# Timing a transient between the samples

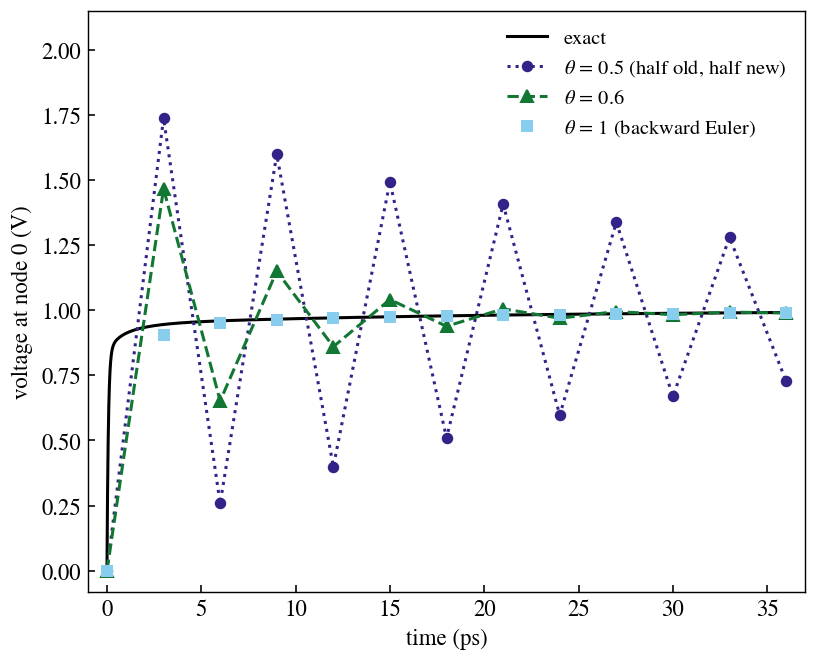

A modelled on-chip wire, a ladder of resistors and capacitors, receives a 1 V step. Node 0 is its driven end. Each 3 ps time step uses a rate of change weighted $\theta$ on the new voltages and $1-\theta$ on the old. A mode with time constant $\tau$ has its remaining deviation multiplied per step by

$$g=\frac{1-(1-\theta)z}{1+\theta z},\qquad z=\frac{3\ \text{ps}}{\tau}.$$

Assume one fast mode dominates the zigzags.

1. Estimate $\tau$ from the dark blue circles at 3 and 33 ps.
2. Use it to predict the green zigzag's damping, and test this at 9 ps.
3. Why don't the light blue squares alternate?

## Solution

**1.** The circles lie about 0.79 V and 0.29 V above the black curve. Over ten steps, $|g|=(0.29/0.79)^{1/10}\approx0.905$. The alternation makes $g$ negative, so

$$z=\frac{2(1+0.905)}{1-0.905}\approx40,\qquad \tau\approx0.075\ \text{ps}.$$

**2.** For $\theta=0.6$, $g=(1-16)/(1+24)=-0.6$. Two steps leave 0.36 of the deviation. Multiply the green triangle's height above the black curve at 3 ps by 0.36: the result matches its height at 9 ps.

**3.** For $\theta=1$, $g=1/41$: positive and small. Backward Euler removes the fast mode almost completely in one step, without changing its sign.

Timing: the run behind this needed 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
